\section*{Binomial deconvolution of the committor histogram}

\subsection*{Conventions and premises}

A committor histogram mixes two spreads: the real spread of the committor among the configurations tested, and the noise of estimating each committor from a finite number of trajectories. The eight problems below separate the two, attach an error bar to the real spread, and apply the result to the nucleus size in the three-dimensional Ising model.

Let $A$ and $B$ be two disjoint sets of states of a system with Markov dynamics. A \emph{shot} is a trajectory started from a configuration $x$ with fresh random numbers and, if the dynamics has velocities, with freshly drawn velocities. The \emph{committor} $p(x)$ is the probability that a shot reaches $B$ before $A$.

To test a trial reaction coordinate $q(x)$, we choose a value $q^*$ and a fixed probability distribution of configurations on the surface $q(x)=q^*$, the \emph{test ensemble}. In this ensemble the committor has a distribution $P(p)$ on $[0,1]$, which may contain delta functions. Angle brackets denote averages over $P$, and the true mean and the \emph{intrinsic variance} are
\begin{equation}
\mu=\langle p\rangle,\qquad \sigma^2=\langle (p-\mu)^2\rangle .
\end{equation}
Any function of $q$ takes a single value $g$ on the surface, and $\langle(p-g)^2\rangle=\sigma^2+(\mu-g)^2$. Hence $\sigma$ is the smallest root-mean-square error with which a function of $q$ can predict the committor there. We call the coordinate \emph{perfect} on the surface if $\sigma=0$.

The symbols $\mathrm{E}$ and $\mathrm{Var}$ refer to all the randomness, of configurations and shots together, and $\mathrm{E}[\,\cdot\mid p]$ is an average over shots at a given committor. We abbreviate $\delta=p-\mu$ and $v=p(1-p)$. The results hold under three premises.
\begin{enumerate}
\item Configurations are drawn independently from the test ensemble.
\item Each configuration receives the same number $N$ of shots, fixed in advance. Given the configurations, all shots are independent.
\item Each shot ends in $A$ or $B$ with probability one and is followed until it does.
\end{enumerate}

\subsection*{Problem 1. Shots from one configuration}

Of $N$ shots from a configuration with committor $p$, a number $n$ end in $B$. Find the distribution of $n$, the mean and variance of the estimate $\hat p=n/N$, and the mean of $\hat p(1-\hat p)$.

\paragraph{Solution.}
Let $X_a=1$ if shot $a$ ends in $B$ and $X_a=0$ otherwise, so that $n=\sum_a X_a$. A particular sequence of outcomes with $n$ successes has probability $p^n(1-p)^{N-n}$. Counting these sequences gives the binomial distribution
\begin{equation}\label{eq:binom}
b(n\mid p)=\binom{N}{n}p^n(1-p)^{N-n}.
\end{equation}
Since $X_a^2=X_a$, each $X_a$ has mean $p$ and variance $p-p^2=v$. Variances of independent variables add, so
\begin{equation}\label{eq:one}
\mathrm{E}[\hat p\mid p]=p,\qquad \mathrm{Var}(\hat p\mid p)=\frac{v}{N}.
\end{equation}
It follows that $\mathrm{E}[\hat p^2\mid p]=p^2+v/N$. Subtracting this from the mean gives
\begin{equation}\label{eq:vhat}
\mathrm{E}[\hat p(1-\hat p)\mid p]=\frac{N-1}{N}\,v .
\end{equation}

\subsection*{Problem 2. Mean and variance of the histogram}

Let $H_n$ be the probability that a configuration drawn from the test ensemble yields $n$ successes. Express the mean $\mu_H$ and the variance $\sigma_H^2$ of $\hat p$ under this distribution through $\mu$, $\sigma^2$ and $N$.

\paragraph{Solution.}
The histogram is the average of Eq.~\eqref{eq:binom} over the committor,
\begin{equation}\label{eq:hist}
H_n=\int_0^1 b(n\mid p)\,P(p)\,\mathrm{d}p .
\end{equation}
Averaging the first part of Eq.~\eqref{eq:one} over $P$ gives
\begin{equation}\label{eq:mean}
\mu_H=\mu ,
\end{equation}
so shot noise does not shift the mean. For the variance, write $\hat p-\mu=\delta+(\hat p-p)$ and square. At fixed $p$ the cross term has zero mean, and the last term has mean square $v/N$. Therefore
\begin{equation}\label{eq:total}
\sigma_H^2=\sigma^2+\frac{\langle v\rangle}{N}.
\end{equation}
The noise term itself depends on the intrinsic variance, because $\langle p^2\rangle=\mu^2+\sigma^2$ implies
\begin{equation}\label{eq:meanv}
\langle v\rangle=\mu(1-\mu)-\sigma^2 .
\end{equation}
Inserting this into Eq.~\eqref{eq:total}, we obtain
\begin{equation}\label{eq:forward}
\sigma_H^2=\frac{N-1}{N}\,\sigma^2+\frac{\mu(1-\mu)}{N}.
\end{equation}
No shape of $P$ has been assumed.

\subsection*{Problem 3. Deconvolution and the noise floor}

(a) Recover $\sigma^2$ from the histogram. (b) Find the range of $\sigma_H^2$ at given $\mu$, and the width shown by a perfect coordinate at $p=1/2$. (c) How many shots are needed for the raw width $\sigma_H$ to exceed a nonzero $\sigma$ by no more than a fraction $\epsilon$?

\paragraph{Solution.}
(a) For $N\ge2$, Eq.~\eqref{eq:forward} can be solved for the intrinsic variance:
\begin{equation}\label{eq:main}
\boxed{\;\sigma^2=\frac{N\sigma_H^2-\mu(1-\mu)}{N-1}\;}
\end{equation}
By Eq.~\eqref{eq:mean}, the histogram supplies everything on the right. Subtracting $\mu(1-\mu)/N$ from $\sigma_H^2$ and stopping there would give a result too small by the factor $(N-1)/N$. For $N=1$, Eq.~\eqref{eq:forward} reads $\sigma_H^2=\mu(1-\mu)$ whatever $\sigma$ is, so one shot per configuration does not determine the intrinsic variance.

(b) Since $v\ge0$, Eq.~\eqref{eq:meanv} confines $\sigma^2$ to the interval from $0$ to $\mu(1-\mu)$. Equation~\eqref{eq:forward} then gives
\begin{equation}
\frac{\mu(1-\mu)}{N}\le\sigma_H^2\le\mu(1-\mu).
\end{equation}
The upper limit is reached when every configuration has committor $0$ or $1$, and the lower limit when the coordinate is perfect. A perfect coordinate at $p=1/2$ thus shows the width
\begin{equation}\label{eq:floor}
\sigma_H=\frac{1}{2\sqrt N}.
\end{equation}
This noise floor is 0.158 for $N=10$ and 0.050 for $N=100$.

(c) With Eqs.~\eqref{eq:total} and \eqref{eq:meanv}, the condition $\sigma_H\le(1+\epsilon)\sigma$ becomes
\begin{equation}
N\ge\frac{\mu(1-\mu)-\sigma^2}{\epsilon(2+\epsilon)\,\sigma^2}.
\end{equation}
For $\mu=1/2$, $\sigma=0.1$ and $\epsilon=0.1$, it requires at least 115 shots per configuration. Equation~\eqref{eq:main} removes the excess for any $N\ge2$.

\subsection*{Problem 4. What else the histogram determines}

Show that knowing all the $H_n$ is equivalent to knowing the moments $m_r=\langle p^r\rangle$ for $r=1,\dots,N$. Give two different distributions $P$ with the same histogram.

\paragraph{Solution.}
By the binomial theorem, $\sum_n b(n\mid p)z^n=(1-p+pz)^N$. Differentiate $r$ times with respect to $z$, set $z=1$ and divide by $r!$. The left side becomes the mean of $\binom{n}{r}$ at fixed $p$, and the right side becomes $\binom{N}{r}p^r$. Averaging over $P$ gives
\begin{equation}\label{eq:moments}
m_r=\binom{N}{r}^{-1}\sum_{n=r}^{N}\binom{n}{r}H_n,\qquad r\le N .
\end{equation}
Conversely, $b(n\mid p)$ is a polynomial of degree $N$ in $p$, so Eq.~\eqref{eq:hist} expresses each $H_n$ through the first $N$ moments.

For the example, take the uniform distribution on $[0,1]$ and the distribution with equal weights at the two points $p=1/2\pm1/(2\sqrt3)$. Both have $m_1=1/2$, $m_2=1/3$ and $m_3=1/4$, so their histograms coincide for $N\le3$. Their fourth moments are $1/5$ and $7/36$, so four shots tell them apart. In general, therefore, the deconvolution recovers moments and leaves the shape of $P$ open.

\subsection*{Problem 5. A finite number of configurations}

A run with $M\ge2$ configurations and $N\ge2$ shots each gives estimates $\hat p_1,\dots,\hat p_M$. Build an unbiased estimator of $\sigma^2$ from
\begin{equation}\label{eq:sample}
\hat\mu=\frac1M\sum_i\hat p_i,\qquad s^2=\frac{1}{M-1}\sum_i(\hat p_i-\hat\mu)^2 .
\end{equation}

\paragraph{Solution.}
The $\hat p_i$ are independent, each with mean $\mu$ and variance $\sigma_H^2$. Hence $\hat\mu$ has mean $\mu$ and variance $\sigma_H^2/M$, and the sample variance $s^2$ has mean $\sigma_H^2$. By Eq.~\eqref{eq:vhat}, the quantity $\hat p_i(1-\hat p_i)/(N-1)$ has mean $\langle v\rangle/N$, which is the noise term of Eq.~\eqref{eq:total}. An unbiased estimator is therefore
\begin{equation}\label{eq:est1}
\hat\sigma^2=s^2-\frac{1}{M(N-1)}\sum_i\hat p_i(1-\hat p_i).
\end{equation}
The definitions \eqref{eq:sample} give $\sum_i\hat p_i(1-\hat p_i)=M\hat\mu(1-\hat\mu)-(M-1)s^2$, and so
\begin{equation}\label{eq:est2}
\hat\sigma^2=\frac{(N-1/M)\,s^2-\hat\mu(1-\hat\mu)}{N-1}.
\end{equation}
Putting $s^2$ and $\hat\mu$ straight into Eq.~\eqref{eq:main} would omit the term $1/M$ and overestimate $\sigma^2$ on average by $\sigma_H^2/[M(N-1)]$.

The estimate can be negative: if all $\hat p_i$ share one value strictly between $0$ and $1$, then $s^2=0$ and $\hat\sigma^2<0$. Keep negative values when you average over runs, because replacing them by zero raises the mean and introduces a bias.

\subsection*{Problem 6. The error bar}

Find the variance of $\hat\sigma^2$ in terms of $M$, $N$ and the first four moments of $P$.

\paragraph{Solution.}
Put $d_i=\hat p_i-\mu$. Expanding the square in $s^2$ splits Eq.~\eqref{eq:est1} into terms from single configurations and terms from pairs:
\begin{equation}
\hat\sigma^2=\frac1M\sum_i u_i-\frac{1}{M(M-1)}\sum_{i\ne j}d_id_j,
\qquad u_i=d_i^2-\frac{\hat p_i(1-\hat p_i)}{N-1}.
\end{equation}
The $d_i$ are independent and have zero mean. A product $d_id_j$ with $i\ne j$ is thus uncorrelated with each $u_l$ and with the product for any other pair, since one factor of zero mean is independent of all the rest. The double sum contains $M(M-1)/2$ distinct products, each counted twice and each of variance $\sigma_H^4$. Hence
\begin{equation}\label{eq:split}
\mathrm{Var}(\hat\sigma^2)=\frac{\mathrm{Var}(u)}{M}+\frac{2\sigma_H^4}{M(M-1)}.
\end{equation}

To find $\mathrm{Var}(u)$, consider one configuration and write $e_a=X_a-p$, with average $\bar e$ over the $N$ shots. Then $d=\delta+\bar e$ and $\hat p(1-\hat p)=N^{-1}\sum_a e_a^2-\bar e^2$, so that
\begin{equation}
u=\delta^2+2\delta\,\bar e+\frac{1}{N(N-1)}\sum_{a\ne b}e_ae_b .
\end{equation}
At fixed $p$ the $e_a$ are independent, with zero mean and variance $v$. By the argument just used, the last two terms have zero mean, are uncorrelated, and have variances $4\delta^2v/N$ and $2v^2/[N(N-1)]$. The law of total variance adds the average of these to the variance of the conditional mean $\delta^2$. Equation~\eqref{eq:split} becomes
\begin{equation}\label{eq:var}
\mathrm{Var}(\hat\sigma^2)=\frac1M\left[K_0+\frac{K_1}{N}+\frac{K_2}{N(N-1)}\right]+\frac{2\sigma_H^4}{M(M-1)},
\end{equation}
where, with $m_1=\mu$,
\begin{equation}\label{eq:K}
\begin{aligned}
K_0&=\langle\delta^4\rangle-\sigma^4=m_4-4\mu m_3+6\mu^2m_2-3\mu^4-(m_2-\mu^2)^2,\\
K_1&=4\langle\delta^2v\rangle=4\left[-m_4+(1+2\mu)m_3-\mu(2+\mu)m_2+\mu^3\right],\\
K_2&=2\langle v^2\rangle=2\,(m_2-2m_3+m_4).
\end{aligned}
\end{equation}
For $N\ge4$, Eq.~\eqref{eq:moments} supplies all four moments. We define the \emph{estimated standard error} of $\hat\sigma^2$ as the square root of Eq.~\eqref{eq:var}, evaluated with the observed frequencies in place of $H_n$ and with $s^2$ in place of $\sigma_H^2$.

\subsection*{Problem 7. Testing for perfection and dividing the budget}

(a) Bound the probability that a perfect coordinate yields an estimate $\hat\sigma^2$ of at least $t>0$. (b) For a large total number of shots $C=MN$, find the $N$ that minimises the variance of $\hat\sigma^2$, given $K_0>0$ and $K_2>0$.

\paragraph{Solution.}
(a) For a perfect coordinate $\delta=0$, so $K_0=K_1=0$, $K_2=2v^2$ and $\sigma_H^2=v/N$, with $v=\mu(1-\mu)\le1/4$. Equation~\eqref{eq:var} then gives
\begin{equation}\label{eq:null}
\mathrm{Var}(\hat\sigma^2)\le V_0=\frac{1}{8MN}\left[\frac{1}{N-1}+\frac{1}{N(M-1)}\right],
\end{equation}
with equality at $\mu=1/2$. The estimator has zero mean in this case, and Chebyshev's inequality yields
\begin{equation}\label{eq:cheb}
\mathrm{Prob}(\hat\sigma^2\ge t)\le\frac{V_0}{t^2}.
\end{equation}

(b) Substituting $M=C/N$ into Eq.~\eqref{eq:var} gives
\begin{equation}\label{eq:budget}
C\,\mathrm{Var}(\hat\sigma^2)=f(N)+\frac{2\sigma_H^4N^2}{C-N},\qquad f(N)=K_0N+K_1+\frac{K_2}{N-1}.
\end{equation}
The term added to $f$ vanishes as $C\to\infty$ at fixed $N$. Within $f$, the term $K_0N$ is the cost of having fewer configurations, and $K_2/(N-1)$ is the cost of having few shots from each. The function is convex for $N>1$, and its derivative $K_0-K_2/(N-1)^2$ vanishes at
\begin{equation}\label{eq:opt}
N_{\mathrm{opt}}=1+\sqrt{K_2/K_0}.
\end{equation}
The best whole number $N\ge2$ is adjacent to this value. Since $N_{\mathrm{opt}}$ does not depend on $C$, further shots in this limit are best spent on new configurations.

\subsection*{Problem 8. Nucleus size in the three-dimensional Ising model}

Spins $\tau_\alpha=\pm1$ occupy a periodic simple cubic lattice with 32 sites along each edge. The energy is
\begin{equation}
E=-J\sum_{\text{bonds}}\tau_\alpha\tau_\gamma-h\sum_\alpha\tau_\alpha,\qquad J>0,\quad h>0,
\end{equation}
where each nearest-neighbour bond counts once. In each step a randomly chosen spin flips with the Metropolis probability $\min(1,e^{-\beta\Delta E})$, at a fixed, finite inverse temperature $\beta$. We read an up spin as a vacancy, which makes this a model of void nucleation in a semiconductor crystal that exchanges vacancies with a reservoir.

The nucleus size $k$ is the number of spins in the largest cluster of up spins connected by bonds, and its surface $S$ is the number of bonds joining that cluster to down spins. State $A$ is $k\le50$ and state $B$ is $k\ge2000$. The lattice is finite and every flip has positive probability, so the third premise holds.

Two independent runs obey the other two premises. Run 1 tests the nucleus size at $k=512$, with $M=1000$ and $N=10$. Run 2 tests a surface of a second coordinate that combines $k$ and $S$, with $M=2500$ and $N=4$. Each run uses 10000 shots. The table gives the number $c_n$ of configurations with $n$ successes. These counts are made-up readings for the exercise, and the conclusions drawn from them apply to these readings.

\begin{center}
\begin{tabular}{l|ccccccccccc}
$n$ & 0 & 1 & 2 & 3 & 4 & 5 & 6 & 7 & 8 & 9 & 10\\
\hline
Run 1 & 11 & 37 & 79 & 123 & 159 & 170 & 160 & 127 & 82 & 41 & 11\\
Run 2 & 179 & 630 & 902 & 617 & 172 & & & & & &
\end{tabular}
\end{center}

(a) Compare an $8\times8\times8$ cluster with a $4\times8\times16$ cluster, each surrounded by down spins. Does $k$ fix the energy and the probability of growth? (b) Deconvolve both histograms. (c) Is the nucleus size a perfect coordinate in run 1? (d) Which coordinate predicts the committor better on its surface? (e) Was the budget of run 1 well divided?

\paragraph{Solution.}
(a) Each bond between opposite spins costs $2J$, and each up spin lowers the field energy by $2h$. Relative to the lattice with all spins down, a single cluster therefore has the energy
\begin{equation}
E-E_{\mathrm{down}}=2JS-2hk .
\end{equation}
Both clusters have $k=512$, but their surfaces are $S=384$ and $S=448$, so their energies differ by $128\,J$. For either shape, each surface bond leads to a different down spin, whose flip raises $k$ by $1$ and $S$ by $4$ and changes the energy by $8J-2h$. The probability of growing in the next step is thus proportional to $S$, and is larger for the elongated cluster by a factor of 1.17. The size fixes neither the energy nor the transition probabilities, so we must test whether it fixes the committor.

(b) With $\hat p=n/N$ occurring $c_n$ times, Eq.~\eqref{eq:sample} gives $\hat\mu$ and $s$, and Eq.~\eqref{eq:est2} gives $\hat\sigma^2$. The frequencies $c_n/M$ in Eqs.~\eqref{eq:moments}, \eqref{eq:K} and \eqref{eq:var} give its estimated standard error.

\begin{center}
\begin{tabular}{l|cc}
 & Run 1 & Run 2\\
\hline
Mean $\hat\mu$ & 0.5034 & 0.4973\\
Standard error of the mean, $s/\sqrt M$ & 0.0068 & 0.0051\\
Raw width $s$ & 0.214 & 0.257\\
Noise floor $1/(2\sqrt N)$ & 0.158 & 0.250\\
Intrinsic variance $\hat\sigma^2$ & 0.0230 & 0.0051\\
Estimated standard error of $\hat\sigma^2$ & 0.0019 & 0.0021\\
Intrinsic width $\sqrt{\hat\sigma^2}$ & 0.152 & 0.071
\end{tabular}
\end{center}

Both means lie within one standard error of $1/2$, so the mean does not distinguish the two coordinates. The share $1-\hat\sigma^2/s^2$ of the raw variance that is attributed to shot noise is 50\,\% in run 1 and 92\,\% in run 2.

(c) For the $M$ and $N$ of run 1, Eq.~\eqref{eq:null} gives $\sqrt{V_0}=0.0012$. The estimate $\hat\sigma^2$ is 19.5 times this value. By Eq.~\eqref{eq:cheb}, a perfect coordinate would produce an estimate at least this large with a probability of at most 0.26\,\%. At that level we reject the nucleus size as a perfect coordinate. The best prediction of the committor from $k$ on this surface has an estimated root-mean-square error of 0.152.

(d) The raw histogram of run 2 is the wider one, but its noise floor is also higher because it has fewer shots per configuration. Deconvolution reverses the ranking. The estimated intrinsic variance of run 2 is smaller by 0.0179, and the standard errors of the independent runs, added in quadrature, give 0.0029 for this difference. The coordinate that includes the surface is the better predictor, by 6.2 standard errors.

Compared at equal $N$, the coordinate that includes the surface gives a narrower histogram than the nucleus size, as the curves of $\sigma_H$ from Eq.~\eqref{eq:forward} show, with $\mu$ and $\sigma^2$ fixed at the estimates of each run. The observed widths (points) lie in the opposite order only because run 2 has $N=4$, where its curve is close to the noise floor, while run 1 has $N=10$. As $N$ grows, the floor falls towards zero and the two curves level off at the intrinsic widths, 0.152 for run 1 and 0.071 for run 2.

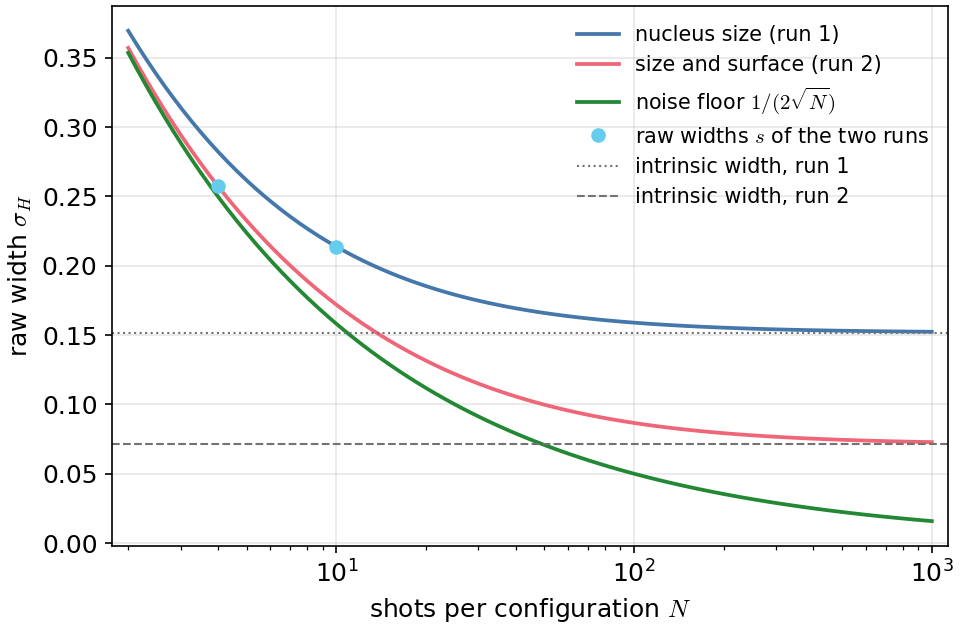

(e) The moments of run 1 give $K_0=0.00081$, $K_1=0.0176$ and $K_2=0.105$, so Eq.~\eqref{eq:opt} yields $N_{\mathrm{opt}}=12.4$. By Eq.~\eqref{eq:budget}, the standard error at a large fixed budget exceeds its minimum by the factor $\sqrt{f(N)/f(N_{\mathrm{opt}})}$. This factor is 1.84 for $N=2$, 1.01 for $N=10$ and 1.64 for $N=100$. Of these three divisions of the budget, the one used in run 1 gives the smallest error for the intrinsic variance of the committor at fixed nucleus size.